\section*{Uniqueness of the pair coupling: Cu--Au on a six-site ring}

\textbf{Problem.} Three Au and three Cu atoms occupy the six sites of a closed ring, one atom per site, at temperature $T$. They interact in pairs, and the pair energies depend on the ring distance $s=1,2,3$ and on the two species.

\begin{itemize}
\item[(a)] Reduce the alloy to a lattice gas with one coupling $v_s$ per distance. (3 marks)
\item[(b)] Find the Au--Au pair correlation $g_s$ in closed form. (4 marks)
\item[(c)] Recover the couplings from $g_s$. (4 marks)
\item[(d)] Prove for a general finite lattice that $g_s$ fixes the couplings up to one common constant (Henderson's theorem). (6 marks)
\item[(e)] Evaluate the model at $T=700$ K and compare it with the theorem for a fluid. (3 marks)
\end{itemize}

\subsection*{(a) Lattice gas}

Let $n_i=1$ if site $i$ carries Au and $n_i=0$ if it carries Cu. With pair energies $\varepsilon_s^{AA}$ (Au--Au), $\varepsilon_s^{CC}$ (Cu--Cu) and $\varepsilon_s^{AC}$ (Au--Cu), a pair of sites $i,j$ at distance $s$ has the energy
\begin{equation}
\varepsilon_s^{CC}+(\varepsilon_s^{AC}-\varepsilon_s^{CC})(n_i+n_j)+v_s n_i n_j,
\qquad
v_s=\varepsilon_s^{AA}+\varepsilon_s^{CC}-2\varepsilon_s^{AC}.
\end{equation}
Every site has the same number of neighbours at distance $s$. The terms linear in $n_i$ therefore add up to a constant when the number of Au atoms is fixed. Up to this constant the energy is
\begin{equation}
U=\sum_{s=1}^{3}v_sN_s ,
\end{equation}
where $N_s$ counts the Au--Au pairs at distance $s$. A positive $v_s$ raises the energy of such a pair. The correlation can thus give information on the combination $v_s$, but not on the three species energies separately.

\subsection*{(b) From couplings to correlation}

Three Au atoms divide the ring into three steps whose lengths add up to 6. The step lengths sort the configurations into three classes:

\begin{center}
\begin{tabular}{lllll}
class & steps & number & $(N_1,N_2,N_3)$ & energy\\
\hline
$A$ & 1, 1, 4 & 6 & $(2,1,0)$ & $2v_1+v_2$\\
$B$ & 2, 2, 2 & 2 & $(0,3,0)$ & $3v_2$\\
$C$ & 1, 2, 3 in either cyclic order & 12 & $(1,1,1)$ & $v_1+v_2+v_3$
\end{tabular}
\end{center}

The numbers add up to $\binom{6}{3}$, so the list is complete. With $\beta=1/(k_BT)$ the canonical partition function is
\begin{equation}
Z=6e^{-\beta(2v_1+v_2)}+2e^{-3\beta v_2}+12e^{-\beta(v_1+v_2+v_3)} ,
\end{equation}
and the class probabilities $p_A,p_B,p_C$ are its three terms divided by $Z$. The mean pair numbers follow from the table:
\begin{equation}
\langle N_1\rangle=2p_A+p_C,\qquad
\langle N_2\rangle=1+2p_B,\qquad
\langle N_3\rangle=p_C .
\label{means}
\end{equation}

Let $m_s$ be the number of site pairs at distance $s$, so that $m_1=m_2=6$ and $m_3=3$, and let $c=1/2$ be the Au fraction. The pair correlation is defined by
\begin{equation}
g_s=\frac{\langle N_s\rangle}{m_sc^2},
\qquad\mbox{so}\qquad
g_1=\frac{2\langle N_1\rangle}{3},\quad
g_2=\frac{2\langle N_2\rangle}{3},\quad
g_3=\frac{4\langle N_3\rangle}{3}.
\label{gdef}
\end{equation}

The Warren--Cowley short-range order parameter is $\alpha_s=1-P_s/[c(1-c)]$, where $P_s$ is the probability of finding Au on a given site and Cu on a given site at distance $s$. By the symmetry of the ring $P_s=c-c^2g_s$, which at $c=1/2$ gives $\alpha_s=g_s-1$. Knowing the short-range order is therefore the same as knowing $g_s$.

\subsection*{(c) From correlation to couplings}

Equations (\ref{means}) and (\ref{gdef}) are linear in the probabilities and give
\begin{equation}
p_A=\frac{3(2g_1-g_3)}{8},\qquad
p_B=\frac{3g_2-2}{4},\qquad
p_C=\frac{3g_3}{4}.
\end{equation}
The ratios of the Boltzmann weights are $p_C/p_A=2e^{\beta(v_1-v_3)}$ and $p_B/p_A=\frac13e^{2\beta(v_1-v_2)}$. Hence
\begin{equation}
v_1-v_3=k_BT\ln\frac{g_3}{2g_1-g_3},
\qquad
v_1-v_2=\frac{k_BT}{2}\ln\frac{6g_2-4}{2g_1-g_3}.
\label{inverse}
\end{equation}
The correlation fixes both differences. A common constant $a$ added to all three couplings shifts every energy by $3a$, cancels from the probabilities and leaves $g_s$ unchanged. If the couplings have finite range, with $v_3=0$, this freedom is gone and $v_1$ and $v_2$ are both determined.

\subsection*{(d) General proof}

Take $M$ sites and $N$ Au atoms with $2\le N\le M-2$. Every pair of sites belongs to one shell $s$, and all couplings are finite. Let two sets of couplings $v_s^{(1)}$ and $v_s^{(2)}$ give the energies $U_1$ and $U_2$ at the same $T$, and write $\Delta U=U_2-U_1$ and $\Delta v_s=v_s^{(2)}-v_s^{(1)}$. Averages $\langle\cdot\rangle_k$ are canonical averages with $U_k$, and $F_k=-k_BT\ln Z_k$.

\textbf{Step 1: strict inequality.} The ratio of the partition functions is an average in system 1, to which Jensen's inequality applies:
\begin{equation}
\frac{Z_2}{Z_1}=\left\langle e^{-\beta\Delta U}\right\rangle_1\ge e^{-\beta\langle\Delta U\rangle_1}.
\end{equation}
The exponential is strictly convex and every configuration has positive probability, so equality requires that $\Delta U$ has the same value in all configurations. If $\Delta U$ is not constant, then
\begin{equation}
F_2<F_1+\langle\Delta U\rangle_1,
\qquad
F_1<F_2-\langle\Delta U\rangle_2 ,
\label{gb}
\end{equation}
where the second inequality follows by exchanging the two systems.

\textbf{Step 2: addition.} The free energies cancel from the sum of the two inequalities, which leaves
\begin{equation}
0<\langle\Delta U\rangle_1-\langle\Delta U\rangle_2
=c^2\sum_s m_s\,\Delta v_s\left(g_s^{(1)}-g_s^{(2)}\right),
\qquad c=\frac NM .
\label{sum}
\end{equation}
If the two correlations agree in every shell, the right-hand side is zero and the statement reads $0<0$. Hence $\Delta U$ is constant.

\textbf{Step 3: from the energy to the couplings.} Let $D_{ij}$ be the value of $\Delta v_s$ for the pair $i,j$. Choose two sites $i,k$ and a set $S$ of $N-1$ other sites. Moving one atom from $i$ to $k$ while the atoms on $S$ stay in place does not change $\Delta U$, so
\begin{equation}
\sum_{l\in S}(D_{il}-D_{kl})=0 .
\end{equation}
This holds for every choice of $S$ among the remaining $M-2$ sites. Because $1\le N-1\le M-3$, any member of $S$ can be replaced by a site outside $S$. The summand therefore has the same value for all $l$, and since the sum vanishes, this value is zero. Thus $D_{il}=D_{kl}$: two pairs that share a site have equal $D$. Two pairs $ij$ and $kl$ without a common site are linked by $D_{ij}=D_{jk}=D_{kl}$. All $\Delta v_s$ are equal, which proves the theorem. If both sets of couplings vanish in one and the same shell, the common constant is zero and the sets are identical.

\subsection*{(e) Numbers and comparison}

The couplings below are assumed parameters of the model, and the results are those of the model. Sets I and II have finite range. Set III is set I plus an assumed constant of 10 meV.

\begin{center}
\begin{tabular}{lllllll}
set & $v_1$ (meV) & $v_2$ (meV) & $v_3$ (meV) & $g_1$ & $g_2$ & $g_3$\\
\hline
I & 60 & 20 & 0 & 0.6444 & 0.8851 & 0.9409\\
II & 30 & 40 & 0 & 0.7787 & 0.7371 & 0.9684\\
III & 70 & 30 & 10 & 0.6444 & 0.8851 & 0.9409
\end{tabular}
\end{center}

\textbf{Same correlation.} Sets I and III differ by a constant and share one correlation. Inserting it into (\ref{inverse}) returns $v_1-v_3=60$ meV and $v_1-v_2=40$ meV, the differences in both sets. The condition $v_3=0$ selects set I.

\textbf{Different correlation.} Sets I and II do not differ by a constant. With I as system 1 and II as system 2, the right-hand side of each inequality in (\ref{gb}) exceeds the left-hand side by
\begin{equation}
F_1+\langle\Delta U\rangle_1-F_2=5.82\ \mathrm{meV},
\qquad
F_2-\langle\Delta U\rangle_2-F_1=4.67\ \mathrm{meV}.
\end{equation}
Their sum, 10.5 meV, equals the right-hand side of (\ref{sum}). It is positive, so the two correlations must differ, as the table shows.

\textbf{Role of the third atom.} With two Au atoms on the ring, $\langle N_s\rangle=m_se^{-\beta v_s}/Z$, and $v_1-v_3$ would equal $k_BT\ln(g_3/g_1)$. For set I this expression gives 22.8 meV, less than half of the true difference. The third atom changes the relation between coupling and correlation, while (\ref{inverse}) shows that the relation remains one-to-one up to the constant.

How much of the true difference does the two-atom expression recover as $v_1$ grows? The plot applies it and the inverse (\ref{inverse}) to the correlation of the three-atom ring, with $T=700$ K, $v_2=20$ meV and $v_3=0$ held fixed. The inverse returns $v_1$ throughout, whereas the two-atom expression levels off towards $k_BT\ln2=41.8$ meV and so misses most of a strong repulsion.

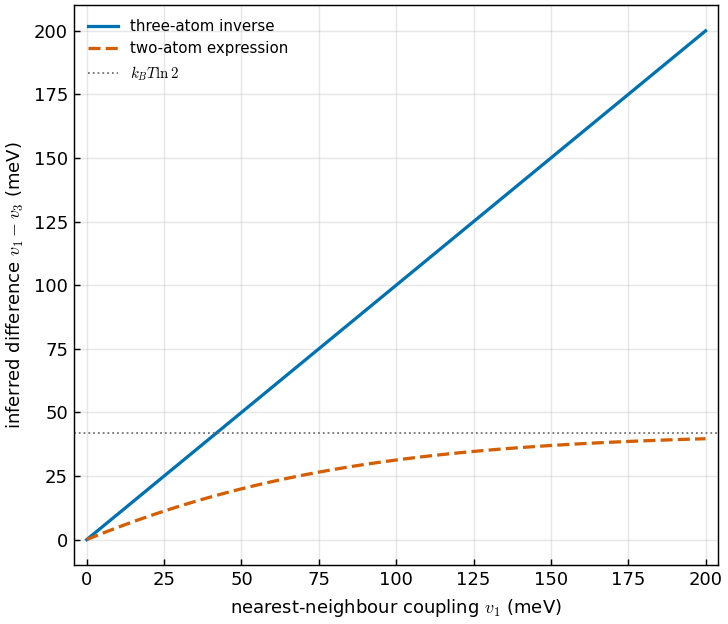

\textbf{Fluid.} Consider $N\ge2$ particles in a periodic box of volume $V$, with pair potentials that are continuous for $r>0$ and have finite partition functions and energy averages. Equal $T$ and $\rho=N/V$ are imposed at equal $N$ and $V$. Steps 1 and 2 carry over with
\begin{equation}
\langle\Delta U\rangle_k=\frac{N\rho}{2}\int_V\Delta v(r)\,g_k(\mathbf r)\,d^3r ,
\end{equation}
so equal $g$ again makes $\Delta U$ constant. For step 3, place any two distances that occur in the box between points of one set of $N+2$ distinct points. Step 3 with $M=N+2$ gives $\Delta v$ the same value at both distances, so $\Delta v$ is constant. If both potentials vanish beyond a range that is shorter than the largest distance in the box, the constant is zero.

The ring has $M=6$ and $N=3$ and satisfies the conditions of part (d). Its explicit inverse (\ref{inverse}) contains what the theorem asserts: the differences of the couplings are fixed by $g_s$, and one additive constant remains free until the finite range removes it.